Appendix A. The SU(4) spin-orbital Kondo effect of a single donor

A.1 Model and premises

A localized level with N degenerate flavours m = 1, …, N is coupled by tunnelling to two leads, ℓ = L, R. For a donor in the channel of a fin transistor the leads are the source and the drain, and a flavour is a pair of spin and valley labels, so that two spin states and two valley states give N = 4. We keep N ≥ 2 general and specialize each result afterwards. Energies are measured from the common Fermi level, e is the elementary charge, h is Planck's constant and k_B is Boltzmann's constant. The Anderson Hamiltonian is

H = ∑_ℓkm ξ_k c†_ℓkm c_ℓkm + ε n̂ + (U/2) n̂(n̂ − 1) + ∑_ℓkm V_ℓ (c†_ℓkm f_m + f†_m c_ℓkm).   (A1)

Here c†_ℓkm creates a lead electron of energy ξ_k, f†_m creates a donor electron, n̂ = ∑_m f†_m f_m is the donor charge, and the level ε is set by the gate. The derivation rests on four premises.

P1. Symmetry. The level ε, the repulsion U > 0 and the real amplitudes V_ℓ are the same for all flavours. Tunnelling conserves flavour, so the leads carry the valley label as well as the spin. H is then invariant under a common SU(N) rotation of donor and lead flavours.

P2. Wide flat band. Each lead has a constant density of states ρ per flavour, in a band that is symmetric about the Fermi level and whose width is taken to be large compared with all other energies. We define

Γ_ℓ = πρV_ℓ²,   V² = V_L² + V_R²,   Γ = Γ_L + Γ_R = πρV².   (A2)

With this convention Γ is the half-width of the level, per flavour, at U = 0.

P3. Local-moment regime. The isolated donor has a ground state of integer charge n, with 1 ≤ n ≤ N − 1. The energies E₊ and E₋ needed to add and to remove one electron satisfy NΓ ≪ E₊, E₋. The Kondo limit means Γ → 0 at fixed E₊ and E₋, with the temperature kept far below the Kondo temperature T_K.

P4. Fermi liquid. The ground state is a flavour-symmetric local Fermi liquid, continuously connected to the ground state at U = 0. In the regime P3 its characteristic energy is the scale k_B T_K obtained in Section A.3.

The two leads are first reduced to one channel by the orthogonal transformation

c_km = (V_L c_Lkm + V_R c_Rkm)/V,   b_km = (−V_R c_Lkm + V_L c_Rkm)/V.   (A3)

The lead energy keeps its diagonal form, and the combination b_km drops out of the tunnelling term. With ψ_m = ∑_k c_km, that term becomes

H_T = V ∑_m (ψ†_m f_m + f†_m ψ_m).   (A4)

A.2 Exchange interaction and mean charge

The isolated donor with n electrons has the energy E(n) = nε + Un(n − 1)/2. The addition and removal energies are therefore

E₊ = E(n + 1) − E(n) = ε + nU,
E₋ = E(n − 1) − E(n) = −ε − (n − 1)U,   (A5)

and E₊ + E₋ = U. Both are positive in the charge window −nU < ε < −(n − 1)U. The ground multiplet consists of the N!/[n!(N − n)!] ways of occupying n flavours; for N = 4 it has 4, 6 and 4 states at n = 1, 2 and 3.

H_T changes the donor charge by one, so it has no matrix elements within the multiplet. By P3 it can be eliminated in second-order perturbation theory, which is the Schrieffer–Wolff transformation. For lead energies small compared with E₊ and E₋, the intermediate state costs E₋ if an electron first leaves the donor and E₊ if one first enters. With a and b denoting flavours,

H₂ = −(V²/E₋) ∑_ab f†_b ψ_b ψ†_a f_a − (V²/E₊) ∑_ab ψ†_a f_a f†_b ψ_b.   (A6)

The anticommutation rules give

f†_b ψ_b ψ†_a f_a = C δ_ab f†_a f_a − f†_b f_a ψ†_a ψ_b,
ψ†_a f_a f†_b ψ_b = δ_ab ψ†_a ψ_a − f†_b f_a ψ†_a ψ_b,

where the number C is the anticommutator of ψ_a and ψ†_a. The term containing C sums to Cn, a constant within the multiplet, and is dropped. The two flavour-changing terms have the same sign and add:

H₂ = J ∑_ab f†_b f_a ψ†_a ψ_b − (V²/E₊) ∑_a ψ†_a ψ_a,
J = V²(1/E₋ + 1/E₊) = V²U/(E₊E₋).   (A7)

For n = 1 the operator multiplying J interchanges the flavours of the donor electron and a lead electron. Since J > 0, it favours their antisymmetric combination. For N = 4 the interchange is the product of a spin interchange and a valley interchange, (1/4)(1 + σ·σ′)(1 + τ·τ′), where σ and τ are the spin and valley Pauli matrices of the donor electron and the primed matrices are those of the lead electron. Spin flips, valley flips and simultaneous flips of both are thus governed by the single constant J.

To separate exchange from potential scattering we introduce the traceless generators S_ab = f†_a f_b − (n/N)δ_ab. They obey

∑_a S_aa = 0,   [S_ab, S_a′b′] = δ_ba′ S_ab′ − δ_ab′ S_a′b.   (A8)

In terms of them,

H₂ = ∑_ab ψ†_a M_ab ψ_b,   M_ab = J S_ba + K δ_ab,
K = nJ/N − V²/E₊ = (V²/N)[n/E₋ − (N − n)/E₊].   (A9)

The same virtual processes shift the mean charge n_f = ⟨n̂⟩ away from the integer n. An electron from an occupied lead state of energy −x enters a given empty flavour with an amplitude of magnitude V/(E₊ + x). The total probability for that flavour is

ρV² ∫₀^∞ dx/(E₊ + x)² = Γ/(πE₊).

In the same way, a given occupied flavour is vacated with probability Γ/(πE₋). Every state of the multiplet has N − n empty and n occupied flavours, so to first order in Γ

n_f = n + (Γ/π)[(N − n)/E₊ − n/E₋] = n − NρK.   (A10)

By Eq. (A5), raising ε raises E₊ and lowers E₋ by the same amount. The charge susceptibility to this order is therefore

χ_c = −∂n_f/∂ε = (Γ/π)[(N − n)/E₊² + n/E₋²].   (A11)

In the Kondo limit n_f → n and χ_c → 0: the charge is frozen, while the flavour remains free to fluctuate.

A.3 Scaling and the Kondo temperature

Equation (A9) was obtained for lead energies below E₊ and E₋. We therefore give the exchange model a half-bandwidth D₀ of the order of the smaller of the two. We then lower the cutoff in steps from D to D − ΔD and absorb the eliminated states into M_ab, working to second order in J and K. Each of the two band edges contains ρΔD states per flavour. An electron near the Fermi level can scatter from flavour b to flavour a through these states in two ways, both with an intermediate energy D.

In the first process the incoming electron is scattered into an empty state of flavour m at the upper edge, and from there into the final state. The donor operators act in the order M_mb, then M_am, and the contribution to M_ab is

−(ρΔD/D) ∑_m M_am M_mb.

In the second process an electron of flavour m at the lower edge is first scattered into the final state, and the incoming electron then fills the hole. The donor operators act in the opposite order. The lead operators appear as ψ_b ψ†_a, and restoring the order ψ†_a ψ_b supplies a minus sign, so the contribution is

+(ρΔD/D) ∑_m M_mb M_am.

The terms left over contain no low-energy lead operators. They are SU(N) invariants of the donor multiplet and hence constants. The sum of the two processes is a commutator, from which K drops out:

ΔM_ab = −(ρΔD/D) ∑_m [M_am, M_mb] = −(ρJ²ΔD/D) ∑_m [S_ma, S_bm].   (A12)

Equation (A8) gives [S_ma, S_bm] = δ_ab S_mm − S_ba for each m. On summation the first term vanishes, because the generators are traceless, and the second occurs N times:

∑_m [S_ma, S_bm] = −N S_ba.   (A13)

Hence ΔM_ab = NρJ²(ΔD/D) S_ba. The interaction keeps its form, K is unchanged at this order, and J grows by NρJ²ΔD/D. Equation (A13) is an operator identity, so this holds for each n. Since the cutoff changes by −ΔD, the dimensionless coupling g = ρJ obeys

dg/d(ln D) = −N g².   (A14)

Its initial value follows from Eqs. (A2) and (A7):

g₀ = ΓU/(πE₊E₋).   (A15)

P3 ensures that Ng₀ ≪ 1. Equation (A14) is equivalent to d(1/g)/d(ln D) = N, which integrates to

1/g(D) = 1/g₀ − N ln(D₀/D).   (A16)

The coupling increases as the cutoff is lowered, and the expansion requires Ng(D) ≪ 1. We define k_B T_K as the cutoff at which the right-hand side of Eq. (A16) extrapolates to zero:

k_B T_K = D₀ exp[−1/(Ng₀)] = D₀ exp[−πE₊E₋/(NΓU)].   (A17)

The running coupling is then g(D) = 1/[N ln(D/k_B T_K)], which depends on the bare parameters through T_K alone. For one electron, E₋ = |ε| and E₊ = ε + U with −U < ε < 0, so that

k_B T_K = D₀ exp[−π|ε|(ε + U)/(NΓU)].   (A18)

These formulas determine the term of order 1/Γ in ln T_K. Multiplying D₀ by a fixed factor changes ln T_K at order Γ⁰, so the prefactor is a matter of convention at this order.

Going from N = 2 to N = 4 halves the exponent. For n = 1 and equal ε, U, Γ and D₀,

k_B T_K(N = 4) = [D₀ k_B T_K(N = 2)]^(1/2).   (A19)

Because k_B T_K(N = 2) is smaller than D₀, the valley degeneracy raises the Kondo temperature.

A.4 Phase shift

The properties of the ground state follow from P1, P2 and P4. By P1 the retarded Green function of the donor is diagonal in flavour and the same for all flavours. By P2 the leads contribute the self-energy V² ∑_k 1/(ω − ξ_k + i0) = −iΓ, where ω is an energy. Thus

G_f(ω) = 1/[ω − ε + iΓ − Λ(ω)],   (A20)

where Λ(ω) is the self-energy due to U. It has Im Λ ≤ 0 and stays bounded as |ω| → ∞. For a Fermi liquid at T = 0 that is continuously connected to U = 0, Luttinger's theorems state that

Im Λ(0) = 0,   Im ∫ G_f(ω) (∂Λ/∂ω) dω = 0,   (A21)

where the integral runs from −∞ to 0. The occupation of one flavour is the integral of the spectral function over the same range:

n_f/N = −(1/π) Im ∫ G_f(ω) dω.   (A22)

Differentiating Eq. (A20) gives G_f = ∂ ln(1/G_f)/∂ω + G_f ∂Λ/∂ω. The second term does not contribute to Eq. (A22), by Eq. (A21). The first contributes the change in the argument of 1/G_f between the two limits. Since Im(1/G_f) ≥ Γ > 0, this argument stays between 0 and π. It starts from π at ω → −∞ and ends at the argument of −ε* + iΓ, where ε* = ε + Λ(0) is real. Define δ, with 0 < δ < π, by

cot δ = ε*/Γ.   (A23)

The final argument is then π − δ, and Eq. (A22) becomes n_f/N = δ/π.

To identify δ, note that ε* − iΓ = (Γ/sin δ) exp(−iδ), so that G_f(0) = −exp(iδ) sin δ/Γ. The T matrix of the coupled channel is V²G_f, and its scattering amplitude at the Fermi level is

s = 1 − 2πiρV² G_f(0) = 1 + 2i exp(iδ) sin δ = exp(2iδ).   (A24)

Thus δ is the phase shift, and |s| = 1 shows that scattering at the Fermi level is elastic. We have obtained the Friedel sum rule

δ = πn_f/N,   which tends to πn/N in the Kondo limit.   (A25)

For N = 4 the limiting phase shifts at n = 1, 2 and 3 are π/4, π/2 and 3π/4. Inserting Eq. (A10) gives δ = πn/N − πρK to first order in Γ, so the potential scattering of Eq. (A9) accounts for the departure from these values.

A.5 Wilson ratio

By P4 the low-energy excitations are quasiparticles whose phase shift is an analytic function of their energy E and of the quasiparticle distribution. Let ν_m be the energy integral of the difference between the distribution function of flavour m and its ground-state step. To first order, Nozières' expansion reads

δ_m(E) = δ + αE − φ ∑_(m′≠m) ν_m′.   (A26)

By P1 the same two coefficients α and φ serve for all flavours. The term m′ = m is absent because the residual interaction acts at a single site in a single channel, where the Pauli principle forbids two quasiparticles of equal flavour. By P4, α is of order 1/(k_B T_K).

In a channel with level spacing 1/ρ, a phase shift displaces each level by −δ_m/(πρ). The donor therefore adds δ_m(E)/π states below the energy E, and at fixed distribution it adds α/π to the density of states of each flavour.

Consider first a small temperature T at zero chemical potential. The change of the Fermi function is odd in E, so all ν_m vanish and φ does not enter. The Sommerfeld expansion gives the donor a heat capacity γT with

γ = (π²/3) k_B² N α/π.   (A27)

Next set T = 0 and add the probe −∑_m μ_m N_m, where N_m is the total number of electrons of flavour m on the donor and in the leads. Each N_m is conserved, so the probe fills flavour m up to the energy μ_m, and ν_m = μ_m. The number of electrons added by the donor changes by

ΔN_m = [δ_m(μ_m) − δ]/π = [α μ_m − φ ∑_(m′≠m) μ_m′]/π.   (A28)

A pure flavour field has ∑_m μ_m = 0; a spin splitting or a valley splitting common to donor and leads is of this kind. The sum over m′ ≠ m then equals −μ_m, so ΔN_m = χμ_m with

χ = (α + φ)/π.   (A29)

A uniform shift μ_m = μ is, by P2, equivalent to lowering ε by μ, and so measures χ_c. The sum over m′ ≠ m now equals (N − 1)μ, and adding the N flavours gives

χ_c = N[α − (N − 1)φ]/π.   (A30)

The free channel has χ₀ = ρ and γ₀ = (π²/3) k_B² Nρ. The Wilson ratio is defined relative to these values:

R_W = (χ/χ₀)/(γ/γ₀) = 1 + φ/α.   (A31)

Solving Eq. (A30) for φ and inserting the result gives

R_W = N/(N − 1) − πχ_c/[N(N − 1)α].   (A32)

The last term is of order χ_c k_B T_K. By Eqs. (A11) and (A17), both factors vanish in the Kondo limit, and therefore

R_W = N/(N − 1).   (A33)

The Wilson ratio is 2 for spin alone and 4/3 for spin and valley together.

A.6 Conductance at zero temperature

At the Fermi level the combination c of Eq. (A3) is scattered with the amplitude exp(2iδ), and the decoupled combination b with the amplitude 1. An electron arriving from the left lead has the components V_L/V and −V_R/V in these two channels. An electron leaving through the right lead has the components V_R/V and V_L/V. The transmission amplitude of each flavour is therefore

t = (V_L V_R/V²)[exp(2iδ) − 1],

and with Eq. (A2),

|t|² = (4Γ_L Γ_R/Γ²) sin²δ.   (A34)

The scattering is elastic by Eq. (A24) and conserves flavour by P1. The Landauer formula then gives the linear conductance at T = 0 as a sum over N independent channels, each contributing (e²/h)|t|². With Eq. (A25),

G = N (e²/h) (4Γ_L Γ_R/Γ²) sin²(πn_f/N).   (A35)

The coupling factor equals 1 − (Γ_L − Γ_R)²/Γ², and so takes its maximum value 1 for symmetric barriers. For N = 4 and Γ_L = Γ_R,

G = 4(e²/h) sin²(πn_f/4).   (A36)

In the Kondo limit this is 2e²/h at n = 1 and n = 3, where each of four channels has transmission 1/2. It is 4e²/h at n = 2, where all four are fully transmitted. For N = 2 and n = 1, Eq. (A35) with symmetric barriers also gives 2e²/h, from two fully transmitted channels. At one electron the two symmetries thus share the limiting conductance, while they differ in phase shift, Wilson ratio and Kondo temperature.

The slope of Eq. (A36) is dG/dn_f = π(e²/h) sin(πn_f/2). It equals πe²/h at n_f = 1, zero at n_f = 2 and −πe²/h at n_f = 3. The charge correction of Eq. (A10) therefore changes G at first order in Γ in the two odd windows and leaves it unchanged at that order in the even one.

The conductance curves for N = 4 and N = 2 cross at n_f = 1, where the first is steepest and the second has its maximum, so a small shift of the charge changes G at first order only for N = 4. Both are Eq. (A35) at T = 0 with Γ_L = Γ_R, plotted against the mean charge up to n_f = 2. There the spin-only level is full and no longer conducts, while the spin-valley level is half filled and reaches 4e²/h; its curve continues to n_f = 4 as the mirror image of the part shown.

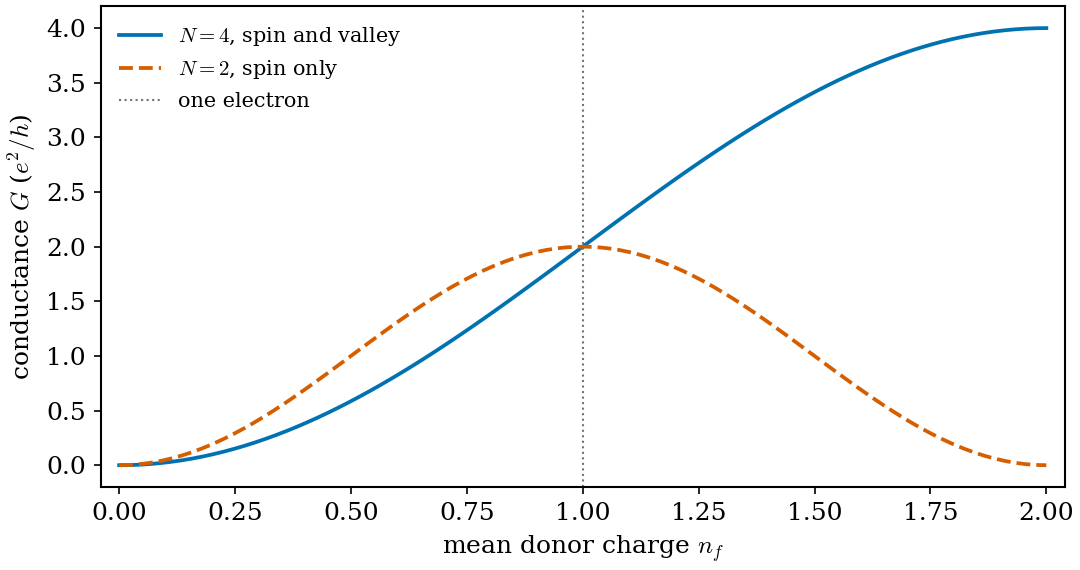

Equations (A17) and (A18) rest on P1–P3 and on second-order scaling. Equations (A25) and (A35), written in terms of n_f, rest on P1, P2 and P4 at T = 0. The replacement of n_f by n and the value (A33) require the Kondo limit in addition.

A.7 Numerical illustration: a model As donor in a Si fin

We model a single As donor in a Si fin transistor by assuming two degenerate valley states that satisfy P1, so that N = 4. All states are given the same hydrogenic envelope, with probability density w(r) = exp(−2r/r₀)/(πr₀³) and an assumed radius r₀ = 2.5 nm. The static dielectric constant of Si is κ = 11.7 (compiled value at 300 K, Ioffe Institute). We assume that it applies at low temperature and that the electrodes add no screening. The numbers below are results of this model.

We identify U with the direct Coulomb energy of two electrons in the envelope. By Gauss's law, with ε₀ the vacuum permittivity, one electron produces for the other the potential energy

v(r) = [e²/(4πε₀κr)] [1 − (1 + r/r₀) exp(−2r/r₀)].

Averaging over the second electron gives

U = ∫₀^∞ 4πr² w(r) v(r) dr = (5/8) e²/(4πε₀κr₀) = 30.8 meV.   (A37)

The barriers are taken to be symmetric, with assumed widths Γ_L = Γ_R = 0.5 meV, so that Γ = 1.0 meV. The gate places the level at the centre of a charge window, ε = −(n − 1/2)U, where E₊ = E₋ = U/2 = 15.4 meV. We fix the prefactor by the convention D₀ = U/2.

Equation (A15) gives g₀ = 4Γ/(πU) = 0.0414 in each of the three windows, and the expansion parameter is Ng₀ = 0.166. The exponent in Eq. (A17) has the magnitude πU/(16Γ) = 6.04, so that

k_B T_K = 0.037 meV,   T_K = 0.42 K.

With spin degeneracy alone, and the same ε, U, Γ and D₀ at n = 1, Eq. (A18) gives T_K = 0.0010 K. Within this prefactor convention the valley degeneracy raises T_K by a factor of 420.

Equation (A11) gives χ_c k_B T_K = 2.0 × 10⁻⁴ for the parameter that controls the last term of Eq. (A32), the term by which R_W departs from 4/3. The mean charge from Eq. (A10), the phase shift from Eq. (A25) and the zero-temperature conductance from Eq. (A36) are as follows.

n | ε (meV) | n_f | δ/π | G (e²/h) | G in the Kondo limit (e²/h)
1 | −15.4 | 1.04 | 0.260 | 2.13 | 2
2 | −46.2 | 2.00 | 0.500 | 4.00 | 4
3 | −76.9 | 2.96 | 0.740 | 2.13 | 2

At the centre of the two-electron window K vanishes, the mean charge is 2, and the model donor conducts with 4e²/h. At the centres of the one- and three-electron windows the mean charge is displaced towards 2 by 0.041, which raises the conductance in both from the Kondo-limit value 2e²/h to 2.13 e²/h.